Slanted-edge MTF of a line-scan camera: undoing the bin average and the central difference

PROBLEM

I have an edge record from a line-scan wafer inspection camera with pixel pitch p = 7 µm. The stage advances by the same p, measured in the image plane, between lines. The edge is straight and slightly tilted against the scan direction, so that it shifts by exactly one pixel in 40 lines. I use 400 lines. The edge target is incoherently lit with wavelength λ = 0.55 µm, and the lens has an image-side numerical aperture NA = 0.06.

I sort the pixel values by their distance from the edge, average them in bins with q = 4 bins per pixel, take central differences of the bin means, Fourier transform, and normalise to 1 at zero frequency. The readings, made up for this exercise, are

f = 0.25 cycles/pixel: R = 0.66
f = 0.5 cycles/pixel: R = 0.31
f = 0.75 cycles/pixel: R = 0.08

each with standard uncertainty 0.004.

(a) What factor connects R with the true MTF, and in what frequency range can I divide it out?
(b) What are the corrected MTF values and their uncertainties?
(c) What would I have read with differences of adjacent bins instead?
(d) Which of q = 4, 5, 8, 10 is the smallest that keeps the uncorrected loss at 0.5 cycles/pixel below 3 %? What does that choice do to the noise of the corrected MTF?

Premises and conventions. The response is linear and shift-invariant over the record. Frequencies f are in cycles per unit length in the image plane, along the edge normal. "True MTF" means that of the whole chain: lens, pixel aperture and motion blur. The transform runs over all bins, so truncation by a finite window is outside this calculation.

SOLUTION

1. Where the samples lie

Let i number the pixels in a line and j the lines. With tilt angle θ, the shift of one pixel in 40 lines means tan θ = 1/40. The distance of a pixel centre from the edge is

x = (i + j/40 − c) p cos θ,

where c is a constant. The distances therefore form a regular grid of step p cos θ/40. Because 400 is a multiple of 40, every grid distance occurs equally often, 10 times, in the part of the profile that all lines cover.

With cos θ = 0.999688, my bin width is

d = p cos θ/q = 1.749 µm,

and each bin holds M = 40/q = 10 different distances. I put the bin borders midway between grid points, so these distances sit symmetrically about the bin centre, at offsets

δₘ = [m − (M − 1)/2] d/M, m = 0, …, M − 1.

2. The factor from averaging and differencing

Let E(x) be the edge profile and L = dE/dx the line spread function. Its transform is L̂(f) = ∫ L(x) exp(−2πifx) dx, and the true MTF is T(f) = |L̂(f)|/|L̂(0)|.

The mean in a bin centred at x is B(x) = (1/M) Σₘ E(x + δₘ). The central difference of bin means is

D(x) = [B(x + d) − B(x − d)]/(2d).

I write the difference of E as an integral of L:

D(x) = (1/M) Σₘ (1/2d) ∫ L(x + δₘ + t) dt, with t from −d to d.

So D is L averaged twice: over the M offsets, and over a window of full width 2d. Each shift of L by s multiplies its transform by exp(2πifs). With the abbreviation a = πfd, the two averages of these phase factors are

K = (1/M) Σₘ exp(2πifδₘ) = sin a/[M sin(a/M)],
G = (1/2d) ∫ exp(2πift) dt = sin(2a)/(2a).

The first is a geometric sum, the second an elementary integral. Hence D̂(f) = L̂(f) C(f), with

C(f) = K G = {sin a/[M sin(a/M)]} · {sin(2a)/(2a)}.

For densely filled bins, M → ∞, the first bracket becomes sin a/a, and

C(f) → [sin(πfd)/(πfd)] · [sin(2πfd)/(2πfd)].

With my M = 10, the finite-M factor at 0.75 cycles/pixel exceeds this limit by 0.058 %. I keep the finite-M form below.

3. Why the sampling adds nothing here

I have D at the bin centres, spaced by d, and not as a continuous function. Poisson summation gives, for centres at x = nd,

d Σₙ D(nd) exp(−2πifnd) = Σₖ D̂(f − k/d).

The term k = 0 is the one I want; the others are aliases. Incoherent imaging passes no frequency above

f_c = 2·NA/λ = 218 cycles/mm.

The pixel aperture and the motion blur multiply the lens spectrum, so L̂ also vanishes beyond f_c. Half the bin sampling frequency is

1/(2d) = 286 cycles/mm,

which is larger than f_c. For |f| < 1/(2d), every alias has |f − k/d| > 1/(2d) > f_c and is zero. A displacement of the whole bin grid changes the phase of the sum and leaves its modulus alone.

Since C(0) = 1, normalisation gives

R(f) = T(f) |C(f)|.

The first zero of C comes from the central difference: sin(2a) = 0 at a = π/2, thus at f = 1/(2d). Below it C is positive, and

T(f) = R(f)/C(f), 0 ≤ f < 1/(2d).

This answers (a). The division needs two things together: f below the first zero of C, and a spectrum without aliases at that f.

The plot below shows C and its two factors K and G against f, for p = 7 µm, q = 4 and M = 10. The central difference lowers C more than the bin average does and brings it to zero at 1/(2d). At the lens cut-off f_c, C is still 0.22, so the whole passband lies below the zero.

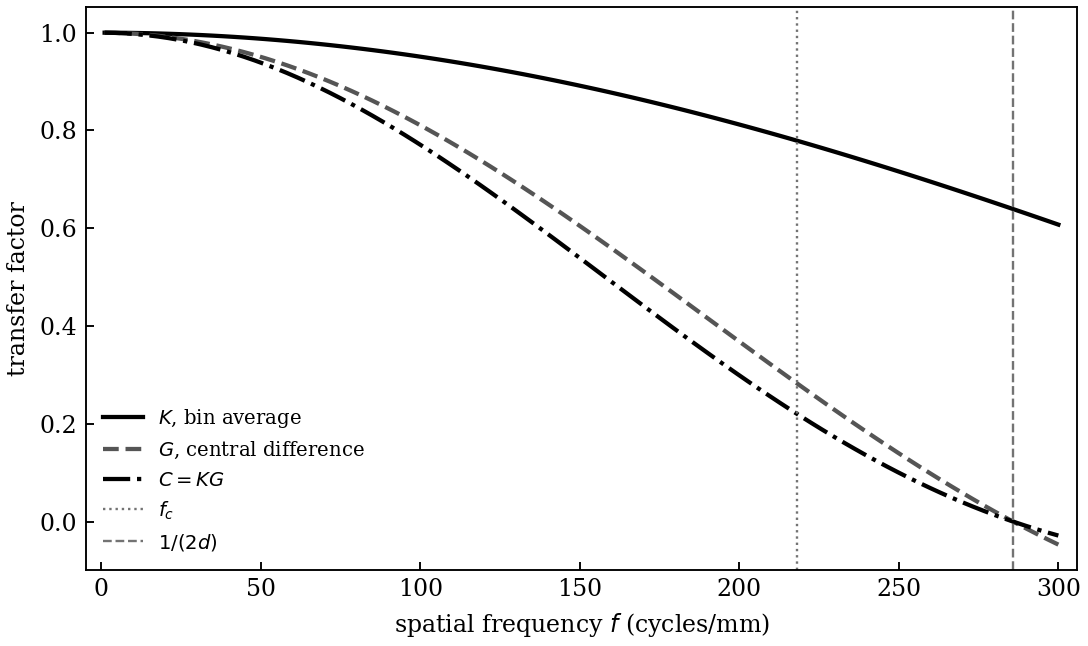

4. Corrected values

A reading at ν cycles/pixel belongs to f = ν/p. For the middle reading,

f = 0.5/(7 µm) = 71.4 cycles/mm,
a = πfd = 0.3926,
K = 0.9748, G = 0.9004, C = 0.8777,
T = 0.31/0.8777 = 0.353.

The factor C contains no measured noise, so the uncertainty of R is divided by C as well. All three readings:

f = 35.7 cycles/mm: C = 0.9683, T = 0.682 ± 0.0041
f = 71.4 cycles/mm: C = 0.8777, T = 0.353 ± 0.0046
f = 107 cycles/mm: C = 0.7402, T = 0.108 ± 0.0054

Without the correction I would have reported an MTF too low by 3.17 %, 12.2 % and 26.0 % of its true value. The relative uncertainty of each reading is unchanged by the division.

5. Adjacent differences

Suppose I form [B(x + d/2) − B(x − d/2)]/d and assign it to the midpoint between two bin centres. The window of the second average then has full width d instead of 2d, and G is replaced by sin a/a. Because

sin(2a)/(2a) = cos a · sin a/a,

the central difference carries an extra factor cos a compared with the adjacent one. The sample spacing is still d, so the alias argument of step 3 holds unchanged. The same record would have given R′ = R/cos a:

f = 0.25 cycles/pixel: R′ = 0.673
f = 0.5 cycles/pixel: R′ = 0.336
f = 0.75 cycles/pixel: R′ = 0.096

Each R′ must be divided by K sin a/a, not by C. Dividing it by C would give a T too large by the factor 1/cos a, which at 0.75 cycles/pixel is 1.203.

6. Choosing the number of bins per pixel

For small a, expansion of the two brackets gives

1 − C = [2/3 + (1 − 1/M²)/6] a² + O(a⁴).

The 2/3 comes from the central difference and the rest from the bin average. The difference thus causes at least four times the loss of the averaging at this order. At fixed f, a is proportional to 1/q, so finer bins reduce both parts.

I evaluate the full C at 0.5 cycles/pixel, with M = 40/q:

q = 4: loss 12.2 %
q = 5: loss 7.95 %
q = 8: loss 3.15 %
q = 10: loss 2.01 %

The smallest q in the list that meets the 3 % limit is q = 10. Finer bins raise 1/(2d), so the alias condition stays satisfied.

Now the noise. I assume independent pixel noise of equal variance s² throughout the record, and a window of fixed length. A bin mean averages 400/q pixels, so its variance is s²q/400. In the sum

S = Σₙ ½ (Bₙ₊₁ − Bₙ₋₁) exp(−2ian)

an interior bin mean Bₖ appears with the coefficient

½ {exp[−2ia(k − 1)] − exp[−2ia(k + 1)]} = i sin(2a) exp(−2iak),

whose squared modulus is sin²(2a). The number of bins in the window is proportional to q. The interior bins therefore contribute a noise variance to S proportional to q² sin²(2a), which is an rms noise proportional to q sin(2a). Dividing by C = K sin(2a)/(2a) leaves

rms noise after correction ∝ 2aq/K.

The product aq = πfp cos θ does not contain q. The sine in the central difference has cancelled: it weakens signal and noise alike, and the correction restores both. What remains is 1/K. At 0.5 cycles/pixel, going from q = 4 to q = 10 multiplies this noise by

K(q = 4)/K(q = 10) = 0.9785.

The finer bins hold fewer pixels each, yet the corrected MTF gets slightly less noisy.

7. Check on a known edge

I run the complete procedure on a model edge E(x) = ½[1 + erf(x/w)] with assumed width w = 2 d and M = 10. Its true MTF is exp(−π²w²f²). At 0.5 cycles/pixel the binned, differenced and summed profile gives 0.47380, and the formula T·C gives 0.47380. This edge has no sharp cut-off, but at the nearest alias frequency, f − 1/d, its MTF is 7.4 × 10⁻¹⁴. Dividing the processed value by C returns 0.53985, against a true MTF of 0.53985.

RESULT

The corrected MTF is 0.682, 0.353 and 0.108 at 0.25, 0.5 and 0.75 cycles/pixel. The factor to divide out is {sin(πfd)/[M sin(πfd/M)]} · {sin(2πfd)/(2πfd)}, for f < 1/(2d) and a line spread spectrum that ends below 1/(2d).